Three non-interacting fermions of the same spin fill the three lowest levels of a one-dimensional harmonic trap, and the densities have just come out, computed exactly. The solid curve in (a) is the density of all three. The dashed curve is the density of the other two when one has been found at the centre. The gap between them closes at the green dot, then opens again further out. Why there?

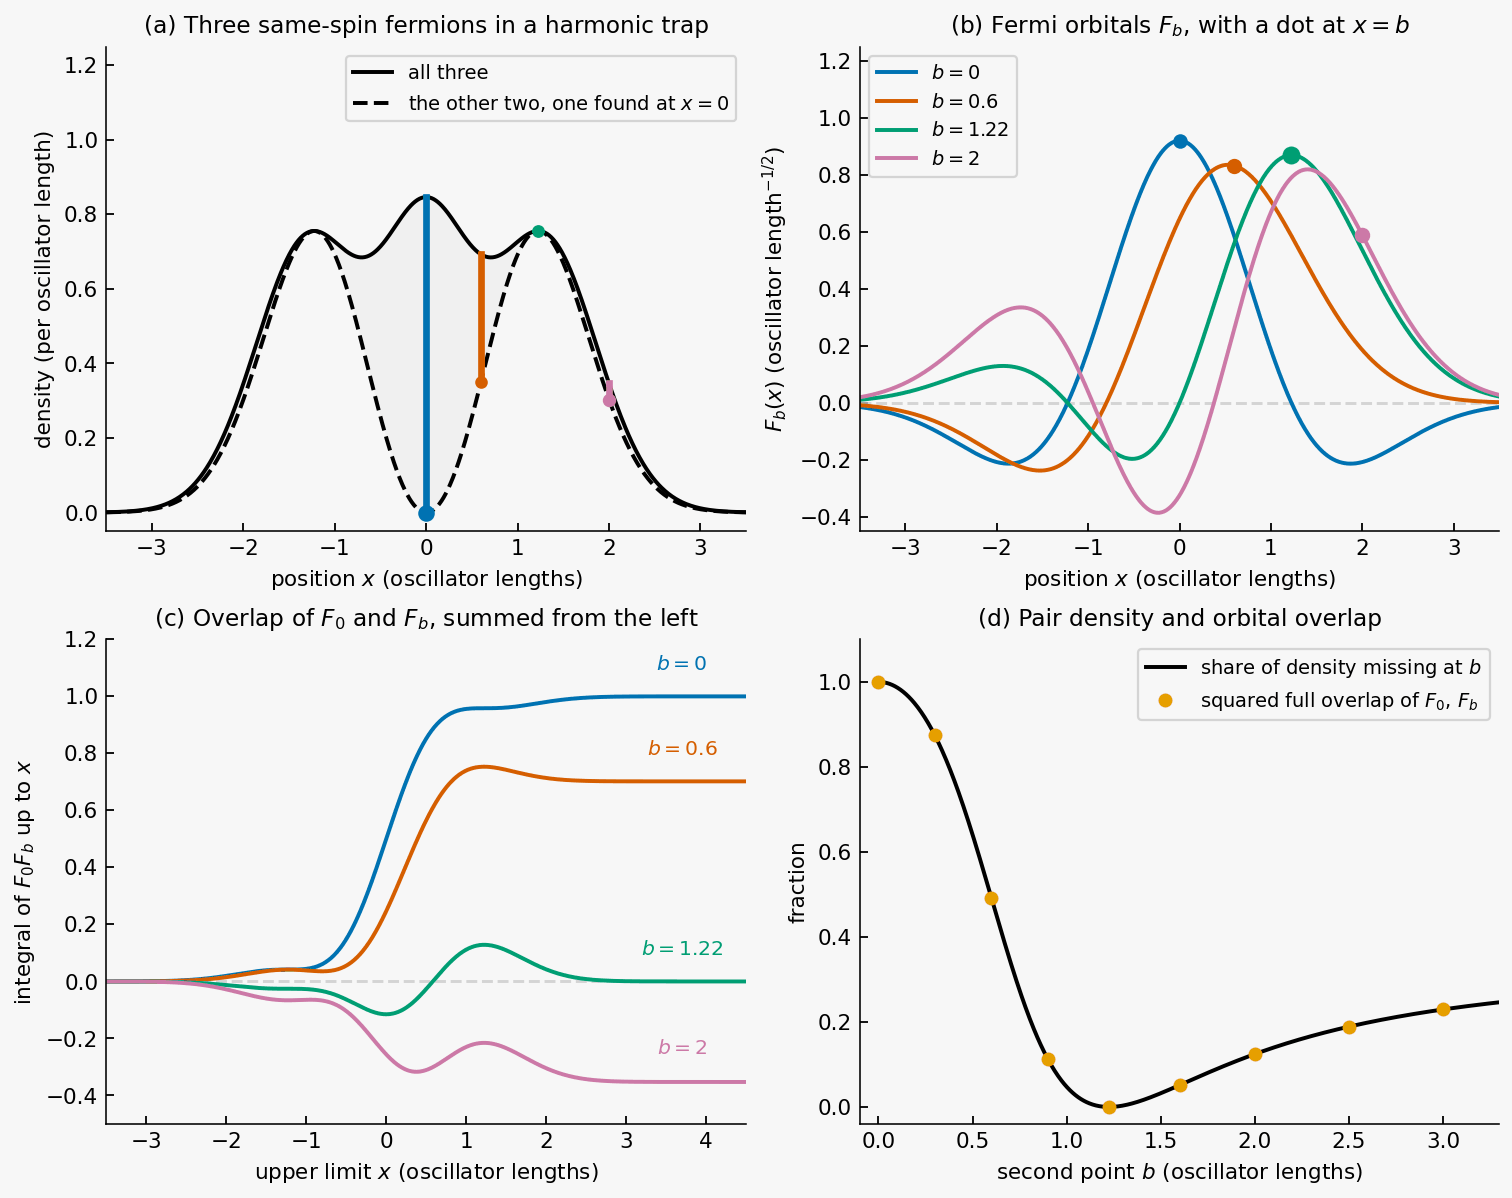

I start with the orange bar at $x=0.6$, which marks the missing density. It runs from about 0.35 up to 0.69, so the missing share is

$$\frac{0.69-0.35}{0.69}\approx 0.49 .$$

This number concerns a single point. Its square root is 0.70, and that is the height at which the orange curve in (c) levels off. But (c) shows an integral over the whole line, the overlap of two orbitals. What connects them?

For each point $b$, let $F_b$ be the normalized mixture of the three filled levels that has the largest density at $b$. It carries all the density $\rho(b)$ there, because any filled mixture orthogonal to it vanishes at $b$. Finding a particle at the centre takes $F_0$ out of the filled set, so the density missing at $b$ is $F_0(b)^2$. Only the part of $F_0$ that lies along $F_b$ can contribute at that point:

$$F_0(b)=\sqrt{\rho(b)}\,S,\qquad S=\int F_0(x)\,F_b(x)\,dx .$$

The missing share is therefore $F_0(b)^2/\rho(b)=S^2$.

Does the integral really need the far side of the trap? I stop the orange curve at its maximum, near $x=1.2$, where it stands at 0.75. Squared, that gives 0.56, which is too much for the bar. The stretch beyond the maximum, where $F_0$ is negative and $F_{0.6}$ still positive, brings the share down to 0.49. So the density missing at 0.6 fixes the size of an overlap that includes regions well away from 0.6.

Now the green dot. No density is missing, so $S$ must be zero. In (b) the blue and green orbitals are far from separated: they cross at a height of nearly 0.6. Their orthogonality comes from cancellation, and the green curve in (c) shows it happening: down as far as the centre, up until $x\approx1.2$, then back down to zero. In (b), the place to check is the blue curve directly below the green dot.

Further out, at $b=2$, the overlap has changed sign. The density can't register that, since the share depends on $S^2$, but it does register the size. Squaring the final height of the pink curve in (c) predicts where the black curve in (d) should stand at $b=2$. It does stand there. The gap in (a) reopens because the two orbitals overlap again, now with opposite sign.